Dear Anna,

Your particle counter has examined a volume $V$ of purge gas from the wafer carrier and registered nothing. With detection efficiency $E$ and no false counts, this reading gives an upper limit on the mean particle concentration of the gas, at confidence $1-\alpha$:
\begin{equation}
C_{\mathrm U}=\frac{-\ln\alpha}{E\,V}.
\label{eq:result}
\end{equation}
Here $\ln$ is the natural logarithm and the limit is one-sided. I derive it below from stated premises and then put in your sample volume.

\textbf{Premises.} Let $v$, running from $0$ to $V$, be the gas volume examined so far, referred to the same temperature and pressure as the concentrations. Let $C(v)$ be the expected number of particles per unit volume, within the chosen size range, in the gas that passes the counter at $v$. It may change while the carrier is being purged.

\begin{enumerate}
\item $C(v)$ is a fixed, continuous, non-negative function. A thin slice of gas between $v$ and $v+h$ holds exactly one particle with probability $C(v)h+o(h)$ and more than one with probability $o(h)$, uniformly in $v$. The contents of disjoint slices are independent.
\item Each particle is registered with the same known probability $E$, where $0<E\le 1$, independently of all others. A registered particle adds one count.
\item There are no false counts.
\item The number $\alpha$, with $0<\alpha<1$, is chosen before the measurement.
\end{enumerate}

The quantity to be bounded is the volume average
\begin{equation}
\bar C=\frac{1}{V}\int_0^V C(v)\,dv .
\label{eq:mean}
\end{equation}
This is an expected concentration, not the number of particles that happened to be in your sample divided by $V$. With $E=1$ a zero count would prove the sample empty, yet $\bar C$ could still be positive.

\textbf{Step 1: the probability of a zero count.} A slice of thickness $h$ yields one count if it holds one particle and that particle is registered. This has probability $E\,C(v)h+o(h)$, since slices with several particles contribute $o(h)$. The slice therefore yields no count with probability $1-E\,C(v)h+o(h)$. Let $P_0(v)$ be the probability of no count up to $v$. Independence of the slices gives
\begin{equation}
P_0(v+h)=P_0(v)\left[1-E\,C(v)h+o(h)\right].
\end{equation}
Subtract $P_0(v)$, divide by $h$ and let $h\to0$:
\begin{equation}
\frac{dP_0}{dv}=-E\,C(v)\,P_0(v),\qquad P_0(0)=1 .
\label{eq:ode0}
\end{equation}
The slice that ends at $v$ gives the same derivative from the left, because $C$ and $P_0$ are continuous. Now define
\begin{equation}
\mu(v)=E\int_0^v C(v')\,dv' ,\qquad \mu(V)=E\,\bar C\,V .
\label{eq:mu}
\end{equation}
Since $d\mu/dv=E\,C(v)$, equation (\ref{eq:ode0}) says that the derivative of $e^{\mu}P_0$ vanishes. This product equals 1 at $v=0$, so
\begin{equation}
P_0=e^{-\mu},\qquad\mbox{and at } v=V:\quad P_0=e^{-E\bar C V}.
\label{eq:zero}
\end{equation}
The course of $C(v)$ during the purge enters through its average alone.

\textbf{Step 2: the probability of $n$ counts.} A confidence level belongs to a rule that covers every possible reading, so the other counts are needed too. For $n\ge1$, having $n$ counts at $v+h$ means either $n$ counts at $v$ and none in the slice, or $n-1$ counts at $v$ and one in the slice, up to terms $o(h)$. Hence
\begin{equation}
\frac{dP_n}{dv}=\frac{d\mu}{dv}\left(P_{n-1}-P_n\right),\qquad P_n(0)=0 .
\end{equation}
Multiplication by $e^{\mu}$ turns this into
\begin{equation}
\frac{d}{dv}\left(e^{\mu}P_n\right)=\frac{d\mu}{dv}\,e^{\mu}P_{n-1}.
\end{equation}
Suppose $P_{n-1}=\mu^{n-1}e^{-\mu}/(n-1)!$, which is true for $n=1$ by (\ref{eq:zero}). The right-hand side is then the derivative of $\mu^n/n!$. Both $e^{\mu}P_n$ and $\mu^n/n!$ start from zero, so by induction
\begin{equation}
P_n=\frac{\mu^n}{n!}\,e^{-\mu},\qquad n=0,1,2,\ldots
\label{eq:poisson}
\end{equation}
This is the Poisson distribution. From here on $\mu$ stands for its final value $E\bar CV$.

\textbf{Step 3: the rule for the upper limit.} The probability of at most $n$ counts is
\begin{equation}
F(n;\mu)=\sum_{k=0}^{n}\frac{\mu^k}{k!}\,e^{-\mu}.
\end{equation}
In its derivative with respect to $\mu$, neighbouring terms cancel and one survives:
\begin{equation}
\frac{\partial F}{\partial\mu}=-\frac{\mu^n}{n!}\,e^{-\mu}.
\label{eq:dF}
\end{equation}
For fixed $n$, $F$ thus falls strictly from 1 at $\mu=0$ towards 0 as $\mu\to\infty$. There is one value $\mu_n$ at which
\begin{equation}
F(n;\mu_n)=\alpha .
\label{eq:rule}
\end{equation}
The rule is: after $n$ counts, state that $\mu\le\mu_n$, which means $\bar C\le\mu_n/(EV)$. For $n=0$, equation (\ref{eq:rule}) reads $e^{-\mu_0}=\alpha$, so
\begin{equation}
\mu_0=-\ln\alpha .
\end{equation}
Division by $EV$ gives (\ref{eq:result}).

\textbf{Step 4: the rule has the claimed confidence.} Let $\mu$ be the true value. The statement made after $n$ counts is false if $\mu_n<\mu$. Because $F$ falls with $\mu$, this is equivalent to $F(n;\mu)<\alpha$. For fixed $\mu$, $F$ grows with $n$ towards 1, so the readings that lead to a false statement are either none at all or the set $0,1,\ldots,m$ for some $m$. In the second case
\begin{equation}
\mbox{probability of a false statement}=F(m;\mu)<\alpha .
\end{equation}
In the first case the probability is zero. Whatever the true concentration, the rule is right with probability greater than $1-\alpha$. This probability refers to repeated sampling at fixed $\bar C$; no probability has been assigned to $\bar C$ itself.

\textbf{Step 5: the zero-count limit cannot be lowered.} Suppose some rule stated $\mu\le u$ after a zero count, with $0\le u<\mu_0$. Take a true value between $u$ and $\mu_0$. A zero count then occurs with probability $e^{-\mu}>e^{-\mu_0}=\alpha$, and each time the statement is false. That rule would not have confidence $1-\alpha$ for every concentration.

\textbf{Two relaxed premises.} If independent false counts do occur, with Poisson mean $b$, the probability of a zero reading becomes
\begin{equation}
e^{-b}\,e^{-E\bar CV}\le e^{-E\bar CV}.
\end{equation}
If $\bar C>C_{\mathrm U}$, a zero reading therefore still has probability below $\alpha$, and the limit remains valid. If you know no more than a lower bound on $E$, insert that bound: since (\ref{eq:result}) decreases with $E$, the resulting limit is at least as large as the one for the true efficiency.

\textbf{Your sample.} You examined $V=28.3$~L, or $0.0283$~m$^3$, of purge gas and counted nothing. Choose $\alpha=0.05$, a confidence of $95$ percent. For the counter I take an assumed efficiency $E=0.5$ in the chosen size range, so the outcome belongs to this model counter. Then $-\ln\alpha=2.996$ and
\begin{equation}
C_{\mathrm U}=\frac{2.996}{0.5\times 0.0283\ \mathrm{m}^3}
=212\ \mathrm{m}^{-3}.
\end{equation}

A second route checks the number. At $\bar C=C_{\mathrm U}$ the sample holds on average $\lambda=C_{\mathrm U}V=5.99$ particles. Their number $N$ follows (\ref{eq:poisson}) with $\mu$ replaced by $\lambda$, as the case $E=1$ shows. All $N$ escape registration with probability $(1-E)^N$, so the probability of a zero count is
\begin{equation}
\sum_{N=0}^{\infty}\frac{\lambda^N}{N!}\,e^{-\lambda}(1-E)^N=e^{-E\lambda}=\alpha ,
\end{equation}
as required. At half this concentration the counter would read zero with probability $\sqrt{\alpha}=0.224$.

The limit scales as $1/V$. If you decide beforehand to examine twice the volume, and the whole of it gives no count, the limit for the same model counter becomes $106$~m$^{-3}$.

The probability of a zero count is plotted against the mean concentration $\bar C$ for your sample volume $V=0.0283$~m$^3$ and for twice that volume, both with $E=0.5$. Each curve falls to $\alpha=0.05$ at its own upper limit, and the curve for the doubled volume gets there at half the concentration.

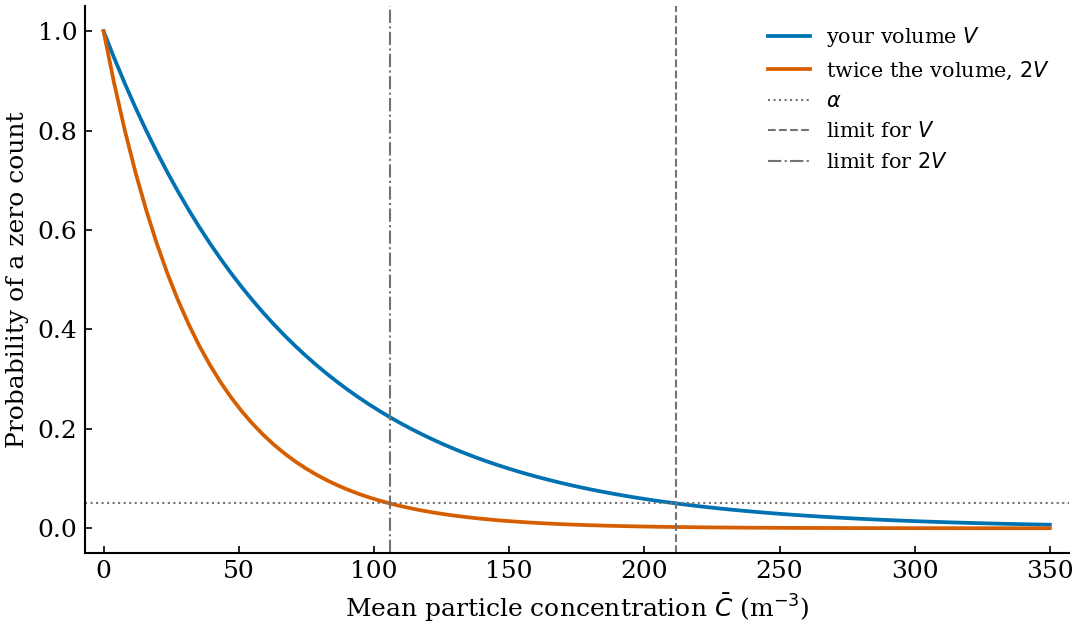

Yours,\\
Martin